# Element potentials and the test for absent solids

At fixed temperature and pressure, the equilibrium of an ideal gas with pure solids is the state of lowest Gibbs energy that contains the given amounts of the elements. This minimum equals the maximum of a linear function of the element potentials, taken under one inequality for the gas and one for each solid.

Section 2 applies the method to the deposition of InP with the inequality for absent solids reversed. **That attempt is wrong, and so is its answer.** The sections after it find the symptom, locate the faulty line, derive the correct dual problem and measure the error.

## 1. Model and notation

### Gibbs energy and element balances

The system is closed and held at temperature $T$ and pressure $p$. The index $i$ runs over gas species, $c$ over solids and $j$ over elements. The gas is an ideal mixture with amounts $n_i$, total amount $N=\sum_i n_i$ and mole fractions $x_i=n_i/N$. "Solid" means any pure condensed phase, with amount $n_c$ and a molar Gibbs energy $g_c$ fixed by $T$ and $p$. The Gibbs energy is

$$G=\sum_i n_i\,(g_i+RT\ln x_i)+\sum_c n_c\,g_c ,\qquad g_i=g_i^\circ+RT\ln\frac{p}{p^\circ}. \tag{1}$$

Here $R$ is the gas constant, $g_i^\circ$ is the molar Gibbs energy of the pure gas at the standard pressure $p^\circ$, and $0\ln 0=0$. Thus $g_i$ includes the total pressure. Differentiating (1) gives the chemical potential of a gas species, $\mu_i=\partial G/\partial n_i=g_i+RT\ln x_i$.

Let $a_{ij}$ and $a_{cj}$ count the atoms of element $j$ in one formula unit, and let $b_j$ be the total amount of that element. The balances are

$$\sum_i a_{ij}n_i+\sum_c a_{cj}n_c=b_j . \tag{2}$$

An *allowed state* is a set of non-negative amounts that obeys (2). The lowest $G$ among the allowed states is $G_{\min}$.

For any set of element potentials $\lambda_j$, which are energies per mole of atoms, define

$$y_i=\exp\frac{\sum_j a_{ij}\lambda_j-g_i}{RT},\qquad S_c=\exp\frac{\sum_j a_{cj}\lambda_j-g_c}{RT}, \tag{3}$$

together with $Y=\sum_i y_i$ and $D=\sum_j b_j\lambda_j$. We call $S_c$ the saturation ratio of solid $c$.

### The In–P–H–Cl system

Take $T$ = 900 K, $p$ = 100 kPa and $p^\circ$ = 100 kPa, so that $RT$ = 7.483 kJ/mol. The model contains five gas species and two solids. Their Gibbs energies are **assumed** round parameters, so every numerical result below belongs to the model and is no measured property of the real substances.

| Species | Phase | Assumed $g_i^\circ$ or $g_c$ (kJ/mol) |
|---|---|---|
| H₂ | gas | 0 |
| HCl | gas | −100 |
| InCl | gas | −130 |
| P₂ | gas | 45 |
| P₄ | gas | 0 |
| InP | condensed | −40 |
| In | condensed | 0 |

The feed amounts $f_i$ are 100 mol of H₂, 1 mol of InCl, 0.01 mol of HCl and 0.5 mol of P₄. They give $b_{\rm In}$ = 1.00 mol, $b_{\rm P}$ = 2.00 mol, $b_{\rm H}$ = 200.01 mol and $b_{\rm Cl}$ = 1.01 mol. The question is how much InP this feed deposits at equilibrium.

### States with a given amount of InP

Consider states with an amount $\xi$ of InP and no condensed indium. They arise from the feed through

$$\mathrm{InCl}+\tfrac{1}{4}\,\mathrm{P_4}+\tfrac{1}{2}\,\mathrm{H_2}\rightarrow\mathrm{InP}+\mathrm{HCl}$$

and through the dissociation of P₄ into P₂. The balances (2) require

$$n_{\rm H_2}=f_{\rm H_2}-\frac{\xi}{2},\quad n_{\rm HCl}=f_{\rm HCl}+\xi,\quad n_{\rm InCl}=f_{\rm InCl}-\xi,\quad n_{\rm P_4}=Q-\frac{n_{\rm P_2}}{2}, \tag{4}$$

where $Q=f_{\rm P_4}-\xi/4$. With $M=n_{\rm H_2}+n_{\rm HCl}+n_{\rm InCl}$, the total amount of gas is $N=M+Q+n_{\rm P_2}/2$.

Let the two phosphorus species be in equilibrium with each other, $2\mu_{\rm P_2}=\mu_{\rm P_4}$. This means $n_{\rm P_2}^2=K\,n_{\rm P_4}N$ with $K=\exp[(g_{\rm P_4}-2g_{\rm P_2})/RT]$ = 5.98 × 10⁻⁶. Inserting $n_{\rm P_4}$ and $N$ gives a quadratic equation whose positive root is

$$n_{\rm P_2}=\frac{\sqrt{K^2M^2+4Q(M+Q)(K+4)K}-KM}{4+K}. \tag{5}$$

Equations (4) and (5) fix the state for each $\xi$, and (1) then gives its Gibbs energy $G(\xi)$. To this state we assign the potentials

$$\lambda_{\rm H}=\tfrac{1}{2}\mu_{\rm H_2},\quad \lambda_{\rm Cl}=\mu_{\rm HCl}-\lambda_{\rm H},\quad \lambda_{\rm In}=\mu_{\rm InCl}-\lambda_{\rm Cl},\quad \lambda_{\rm P}=\tfrac{1}{4}\mu_{\rm P_4}. \tag{6}$$

They satisfy $\mu_i=\sum_j a_{ij}\lambda_j$ for all five gas species. By (3), therefore, $y_i=x_i$ and $Y=1$.

## 2. The wrong attempt

**This section contains a sign error. Its conclusions are false.**

**Step 1.** Attach a multiplier $\lambda_j$ to each balance and a multiplier $\nu_c\ge 0$ to each condition $n_c\ge0$, with $\nu_c n_c=0$. The attempt writes the Lagrange function as

$$\Phi=G-\sum_j\lambda_j\Big(\sum_i a_{ij}n_i+\sum_c a_{cj}n_c-b_j\Big)+\sum_c\nu_c n_c .\qquad\text{(wrong)} \tag{W1}$$

**Step 2.** Setting $\partial\Phi/\partial n_i=0$ gives $\mu_i=\sum_j a_{ij}\lambda_j$, which (6) satisfies.

**Step 3.** Setting $\partial\Phi/\partial n_c=0$ gives $\sum_j a_{cj}\lambda_j=g_c+\nu_c$. A solid that is present has $\nu_c=0$ and hence $S_c=1$. For a solid that is absent, the attempt obtains

$$\sum_j a_{cj}\lambda_j\ge g_c,\quad\text{that is,}\quad S_c\ge1 .\qquad\text{(wrong)} \tag{W2}$$

**Step 4.** Try the state without solids, $\xi=0$. Equation (5) gives 0.0173 mol of P₂, and (6) gives the potentials, denoted $\lambda^{\rm W}$:

| Element | In | P | H | Cl |
|---|---|---|---|---|
| $\lambda_j^{\rm W}$ (kJ/mol) | 4.40 | -9.97 | -0.056 | -168.98 |

**Step 5.** Test the two absent solids. Equation (3) gives $S_{\rm InP}$ = 99.6 and $S_{\rm In}$ = 1.80. Both exceed 1, so both pass (W2), and the attempt stops.

**Wrong answer.** The feed deposits nothing, and the minimum of the Gibbs energy is $D(\lambda^{\rm W})$ = -197.49 kJ. No allowed state is supposed to lie below this value.

## 3. The symptom

Three checks fail to expose the error. The balances hold, by (4). The sum $Y$ equals 1, by (6). The Gibbs energy also equals $D$, because without solids

$$G=\sum_i n_i\mu_i=\sum_j\lambda_j\sum_i a_{ij}n_i=\sum_j b_j\lambda_j .$$

None of these checks involves $g_c$, so none can tell whether a solid should form.

A check that does involve $g_c$ is to evaluate (1) for an allowed state containing some solid. Take $\xi$ = 0.2 mol. Equations (4) and (5) give positive amounts of all gas species, and (1) gives $G$ = -200.91 kJ. This is 3.42 kJ **below** the supposed minimum. **A lower bound that lies above the Gibbs energy of an allowed state is no lower bound.** The comparison uses (1) and (2) and no multipliers, so the fault lies in the attempt.

The slope of $G(\xi)$ shows the same thing. A transfer of phosphorus between P₂ and P₄ does not change $G$ to first order, since $2\mu_{\rm P_2}=\mu_{\rm P_4}$. With (4) and (6),

$$\frac{dG}{d\xi}=g_{\rm InP}+\mu_{\rm HCl}-\mu_{\rm InCl}-\tfrac{1}{2}\mu_{\rm H_2}-\tfrac{1}{4}\mu_{\rm P_4}=g_{\rm InP}-\lambda_{\rm In}-\lambda_{\rm P}=-RT\ln S_{\rm InP}. \tag{7}$$

At $\xi=0$ the slope is −34.4 kJ/mol. The condition $S_{\rm InP}>1$, which Step 5 took as proof that InP stays absent, is the condition under which forming InP lowers $G$.

## 4. The faulty line

The fault is the plus sign before the last sum in (W1), which produces the reversed inequality (W2). On an allowed state the bracket in (W1) vanishes, leaving $\Phi=G+\sum_c\nu_c n_c\ge G$. To bound $G$ from below by minimising $\Phi$, we need the opposite relation, $\Phi\le G$. The last term must therefore be $-\sum_c\nu_c n_c$. Step 3 then gives $\sum_j a_{cj}\lambda_j=g_c-\nu_c$, or

$$\sum_j a_{cj}\lambda_j\le g_c ,\qquad\text{with equality if } n_c>0 . \tag{8}$$

The multiplier $\nu_c=g_c-\sum_j a_{cj}\lambda_j$ is the change of $G$ per mole of solid formed from the gas. The amount of an absent solid can rise but cannot fall, so at a minimum this change must not be negative. For a solid that is present, $\nu_c=0$ and both signs give the same equation. 

## 5. The mended derivation

### An identity for the gap

Take any allowed state with $N>0$ and any potentials $\lambda_j$. The two need not be related. Multiply (2) by $\lambda_j$, sum over $j$ and subtract the result from (1). With the definitions (3),

$$\frac{G-D}{RT}=\sum_i n_i\ln\frac{x_i}{y_i}-\sum_c n_c\ln S_c . \tag{9}$$

The numbers $q_i=y_i/Y$ are positive and add up to 1. Substituting $y_i=Yq_i$ splits the gap into three terms:

$$\frac{G-D}{RT}=N\sum_i x_i\ln\frac{x_i}{q_i}\;-\;N\ln Y\;-\;\sum_c n_c\ln S_c . \tag{D1}$$

For a state without gas, the first two terms are absent.

### Every feasible set of potentials gives a lower bound

The inequality $\ln u\ge1-1/u$, valid for $u>0$, gives $x_i\ln(x_i/q_i)\ge x_i-q_i$. This also holds for $x_i=0$. The right-hand sides add up to zero, so the first term of (D1) is non-negative. The second term is non-negative if $Y\le1$, and the third if every $S_c\le1$.

Call the potentials *feasible* if $Y\le1$ and $S_c\le1$ for every listed solid. Then $D\le G$ for every allowed state, and in particular

$$D(\lambda)\le G_{\min}\qquad\text{for every feasible }\lambda . \tag{D2}$$

The condition on $S_c$ covers all listed solids, present or absent, because the allowed states being compared may contain any of them.

Equation (9) accounts for the symptom. For the trial state of Section 3 and the potentials $\lambda^{\rm W}$, the gas sum contributes 3.47 kJ to $G-D$, and the InP term contributes -6.89 kJ. The second contribution is negative because $S_{\rm InP}>1$, and it outweighs the first.

### The bound is reached

We use two premises: the balances admit a state in which every amount is positive, and the state of lowest $G$ contains gas. Both hold in the model. Small amounts of P₂, InP and In can be formed without exhausting any feed species, and hydrogen and chlorine occur in neither solid.

The allowed states form a closed, bounded set on which $G$ is continuous, so a minimum exists. At this minimum no gas species is missing. If one were, moving a small fraction $t$ of the way towards the state with all amounts positive would change $G$ by $Ct\ln t+O(t)$ with $C>0$. That change is negative for small enough $t$, which contradicts the minimum.

Hence $G$ is differentiable at the minimum. The constraints are linear, so the Karush–Kuhn–Tucker theorem applies. It provides potentials $\lambda^*$ that satisfy $\mu_i=\sum_j a_{ij}\lambda_j^*$ and (8). The first relation gives $y_i=x_i$ and $Y=1$. The second gives $S_c\le1$ and $n_c\ln S_c=0$. Thus $\lambda^*$ is feasible, and the right-hand side of (9) vanishes. Together with (D2), this proves the dual problem:

$$\boxed{\begin{aligned}G_{\min}=\max_\lambda\ &\sum_j b_j\lambda_j\\ \text{subject to}\quad&\sum_i\exp\frac{\sum_j a_{ij}\lambda_j-g_i}{RT}\le1,\\ &\sum_j a_{cj}\lambda_j\le g_c\quad\text{for every pure solid } c.\end{aligned}} \tag{D3}$$

It holds for an ideal gas and pure condensed phases at fixed $T$ and $p$, for the listed species and under the two premises above.

An allowed state and a *feasible* set of potentials with $G=D$ prove each other optimal. The wrong attempt had $G=D$, but its potentials were not feasible.

## 6. The correct equilibrium

Since the state without solids violates (8), admit InP and impose $S_{\rm InP}=1$. By (3) and (6) this reads

$$\frac{x_{\rm HCl}}{x_{\rm InCl}\,x_{\rm H_2}^{1/2}\,x_{\rm P_4}^{1/4}}=\exp\frac{g_{\rm InCl}+\frac{1}{2}g_{\rm H_2}+\frac{1}{4}g_{\rm P_4}-g_{\rm InP}-g_{\rm HCl}}{RT}. \tag{E1}$$

The right-hand side equals 3.81. With (4) and (5), equation (E1) has the single unknown $\xi$, and its solution is $\xi^*$ = 0.477 mol.

At this state $Y=1$, $S_{\rm InP}=1$ and $S_{\rm In}$ = 0.0194, so the potentials are feasible. Equation (1) gives $G$ = -202.17 kJ, and the potentials give $D$ = -202.17 kJ. The two agree, so this is the equilibrium.

Condensed indium is absent, although the gas without solids was supersaturated in it. Depositing InP consumes InCl and releases HCl, which brings $\lambda_{\rm In}$ below $g_{\rm In}$. The test (8) must therefore be applied at the final potentials. The reversed test (W2) would reject this true equilibrium, because $S_{\rm In}<1$.

### Bounds before convergence

A state with $0\le\xi<\xi^*$ and $S_{\rm InP}>1$ gives both an upper and a lower bound on $G_{\min}$. The upper bound is $G(\xi)$. For the lower bound, take the potentials (6) and reduce $\lambda_{\rm In}$ by $RT\ln S_{\rm InP}$.

This shift divides $y_{\rm InCl}$ and both saturation ratios by $S_{\rm InP}$. It brings InP to saturation and makes $Y<1$. The shifted potentials are feasible provided $S_{\rm In}\le S_{\rm InP}$ before the shift, which holds in each row of the table below. In (9) the InCl term alone survives, so the lower bound is

$$D_{\rm low}=G(\xi)-n_{\rm InCl}\,RT\ln S_{\rm InP}, \tag{E2}$$

with $S_{\rm InP}$ taken before the shift.

| $\xi$ (mol) | $S_{\rm InP}$ | Lower bound $D_{\rm low}$ (kJ) | Upper bound $G(\xi)$ (kJ) |
|---|---|---|---|
| 0 | 99.6 | -231.92 | -197.49 |
| 0.2 | 3.70 | -208.73 | -200.91 |
| 0.4 | 1.38 | -203.53 | -202.08 |
| 0.47 | 1.03 | -202.29 | -202.17 |

Each row encloses $G_{\min}$. The first row shows that the value reported by the wrong attempt is an upper bound.

The enclosure of $G_{\min}$ by $G(\xi)$ and the lower bound (E2) is plotted from the first row of the table to the last, for the same feed at $T$ = 900 K and $p$ = 100 kPa. The two bounds close in on $G_{\min}$ = -202.17 kJ from opposite sides as $\xi$ approaches $\xi^*$ = 0.477 mol. The supposed minimum of the wrong attempt, $D(\lambda^{\rm W})$ = -197.49 kJ, is only the starting point of the upper curve, which falls below it as soon as any InP forms.

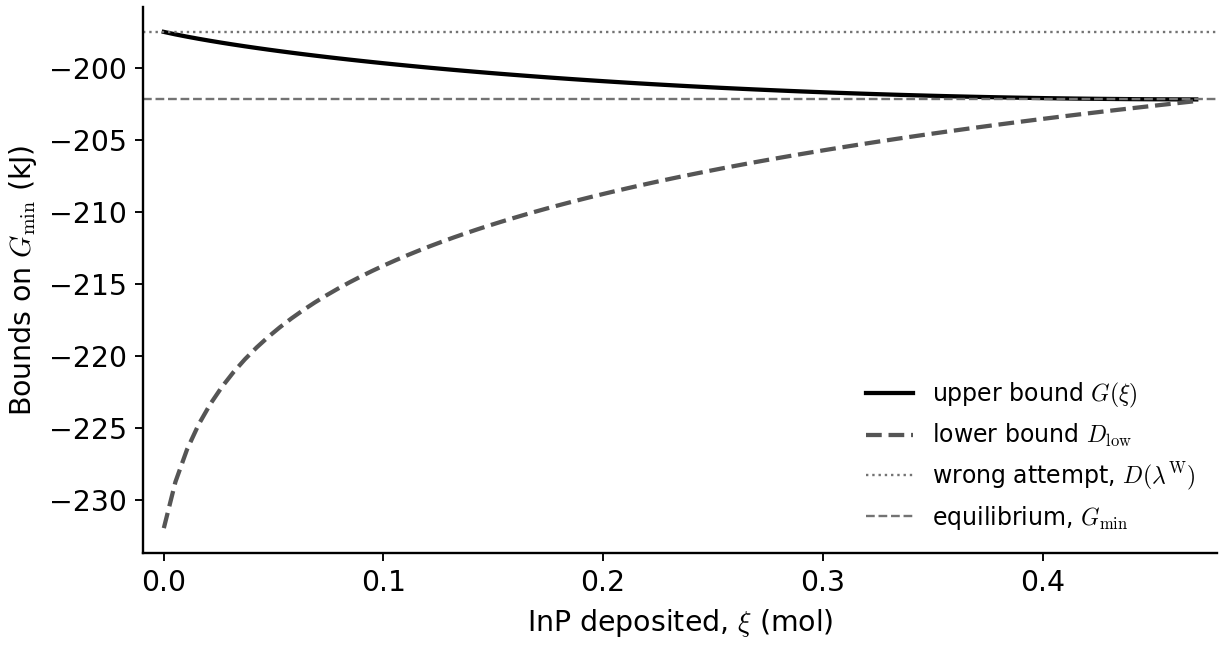

## 7. The size of the error

| Quantity | Wrong attempt | Equilibrium |
|---|---|---|
| InP deposited (mol) | 0 | 0.477 |
| Partial pressure of InCl (Pa) | 985 | 517 |
| Partial pressure of HCl (Pa) | 9.85 | 481 |
| $\lambda_{\rm In}$ (kJ/mol) | 4.40 | -29.52 |
| $\lambda_{\rm P}$ (kJ/mol) | -9.97 | -10.48 |
| $S_{\rm InP}$ | 99.6 | 1 |
| $S_{\rm In}$ | 1.80 | 0.0194 |
| Gibbs energy (kJ) | -197.49 | -202.17 |

The attempt misses the whole deposit, which holds 47.7 % of the indium in the feed. It overstates the InCl pressure by a factor of 1.91 and understates the HCl pressure by a factor of 48.9. The sum $\lambda_{\rm In}+\lambda_{\rm P}$ is too high by 34.4 kJ/mol.

Integrating (7) gives the error in the Gibbs energy:

$$D(\lambda^{\rm W})-G_{\min}=RT\int_0^{\xi^*}\ln S_{\rm InP}(\xi)\,d\xi . \tag{E3}$$

It amounts to 4.69 kJ, or 9.82 kJ per mole of InP deposited. By (2), changing the energy zero of an element adds the same constant to $G$ for every allowed state, so this difference does not depend on those zeros.

The slip also reverses the verdict on an etching gas. Raise the HCl in the feed to 2 mol and keep the other amounts. The state without solids then has $S_{\rm InP}$ = 0.491 and $S_{\rm In}$ = 0.00892. It satisfies (8) and is the equilibrium, yet (W2) rejects it. Forcing InP to be present through (E1) gives $\xi$ = −0.475 mol, which is not an allowed state for this feed. If InP is added to the system in an amount larger than $|\xi|$, the same root describes the equilibrium: indium remains undersaturated, and the gas etches away 0.475 mol of InP.